# Finding the optimum shot length from timed writing runs

## Problem

A shaped electron beam writes gate lines on silicon, with total length $S$ = 1 km, width $w$ = 30 nm and incident dose $D$ = 40 µC/cm². These write times are made for the exercise:

| Run | Shot length $a$ (nm) | Write time $T$ (s) |
|---|---|---|
| 1 | 150 | 657 |
| 2 | 600 | 610 |
| 3 | 300 | 509 |

Each time has a standard uncertainty $\sigma$ = 1 %, and the dose calibration has $\sigma_D$ = 3 %. These errors are independent; lengths are taken as error-free. Infer the settling time $t_s$, the current limit $I_{\max}$ and the fastest setting from runs 1 and 2, then check with run 3.

## Model

We assume that the allowed Coulomb blur caps the beam current at $I_{\max}$, whatever the shot shape. The current density is uniform and fixed during a run, set so that the largest available shot, an $a\times a$ square, reaches this cap: $J=I_{\max}/a^2$. A line shot of area $aw$ fits within that square provided $a\ge w$.

The lines are long enough to count $S/a$ shots. Each takes a constant settling time plus the exposure time $D/J$, with no other overhead. With $b=D/I_{\max}$,

$$T(a)=\frac{S}{a}\left(t_s+ba^2\right).$$

The derivative $S(b-t_s/a^2)$ changes from negative to positive at

$$a_*=\sqrt{\frac{t_sI_{\max}}{D}},\qquad T_*=T(a_*)=2S\sqrt{\frac{Dt_s}{I_{\max}}}.$$

This is the minimum provided $a_*\ge w$. There, exposure and settling take equal times.

## Inversion

The time per shot in run $i$, $\tau_i=T_ia_i/S=t_s+ba_i^2$, is linear in the unknowns. From $\tau_1$ = 98.5 ns and $\tau_2$ = 366 ns we obtain them as

$$t_s=\frac{\tau_1a_2^2-\tau_2a_1^2}{a_2^2-a_1^2},\qquad b=\frac{\tau_2-\tau_1}{a_2^2-a_1^2}.$$

Then $I_{\max}=D/b$, $a_*=\sqrt{t_s/b}$ and $T_*=2S\sqrt{t_sb}$. The dose calibration thus enters $I_{\max}$ but drops out of $t_s$, $a_*$ and $T_*$.

## Error propagation

Define the relative errors $\epsilon_i=\delta T_i/T_i$, $u=\delta t_s/t_s$ and $v=\delta b/b$. The fractions of time spent exposing, $f_i=ba_i^2/\tau_i$, are $f_1$ = 0.181 and $f_2$ = 0.779. Varying $\tau_i$ gives

$$\epsilon_i=(1-f_i)u+f_iv.$$

With $\Delta=f_2-f_1$, the solution is

$$u=\frac{f_2\epsilon_1-f_1\epsilon_2}{\Delta},\qquad v=\frac{(1-f_1)\epsilon_2-(1-f_2)\epsilon_1}{\Delta}.$$

To first order, $\delta I_{\max}/I_{\max}=\delta D/D-v$, and

$$\frac{\delta a_*}{a_*}=\frac{u-v}{2}=\frac{\epsilon_1-\epsilon_2}{2\Delta},$$

$$\frac{\delta T_*}{T_*}=\frac{u+v}{2}=\frac{(2f_2-1)\epsilon_1+(1-2f_1)\epsilon_2}{2\Delta}.$$

Adding the independent contributions of $\epsilon_1$, $\epsilon_2$ and $\delta D/D$ in quadrature gives:

| Quantity | Inferred value | Relative standard uncertainty |
|---|---|---|
| $t_s$ | 80.7 ns | 1.3 % |
| $I_{\max}$ | 505 nA | 3.3 % |
| $a_*$ | 319 nm | 1.2 % |
| $T_*$ | 506 s | 0.71 % |

The relative uncertainty of $a_*$ is $\sigma/(\sqrt2\,\Delta)$. To reduce it, choose one run dominated by settling and the other by exposure, which increases $\Delta$.

## Check and consequence

The inferred $a_*$ exceeds $w$, as required. For run 3 the model predicts 507 s, within one standard uncertainty of the reading of 509 s.

The write time $T$ is plotted against the shot length $a$, together with its settling and exposure parts, for $S$ = 1 km, $D$ = 40 µC/cm² and the inferred $t_s$ and $I_{\max}$. Runs 1 and 2 fix the curve from the settling side and the exposure side, respectively. Run 3 lies close to the shallow minimum at $a_*$ = 319 nm, where the two parts cross.

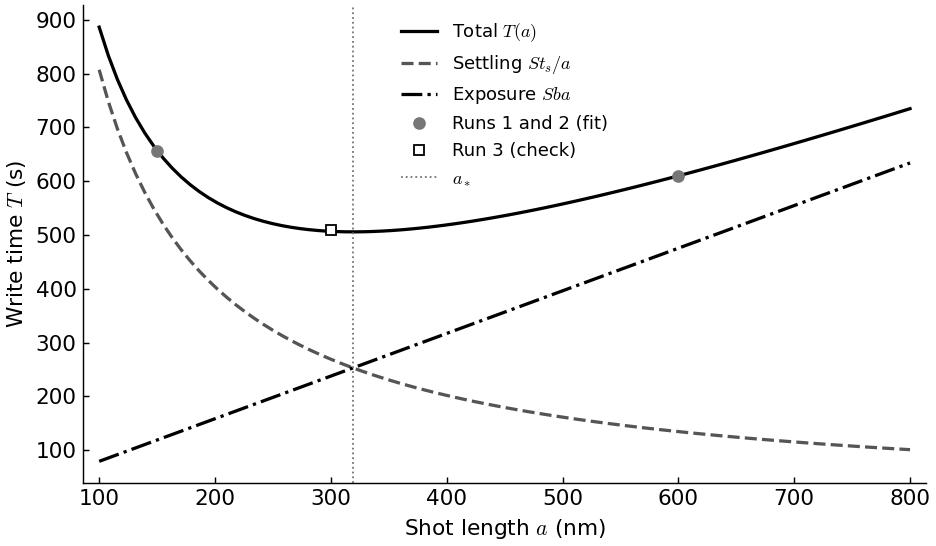

Dividing the write time by its minimum gives

$$\frac{T(a)}{T_*}=\frac12\left(\frac{a}{a_*}+\frac{a_*}{a}\right).$$

A shot length one standard uncertainty above the optimum therefore lengthens the job by 0.0069 %.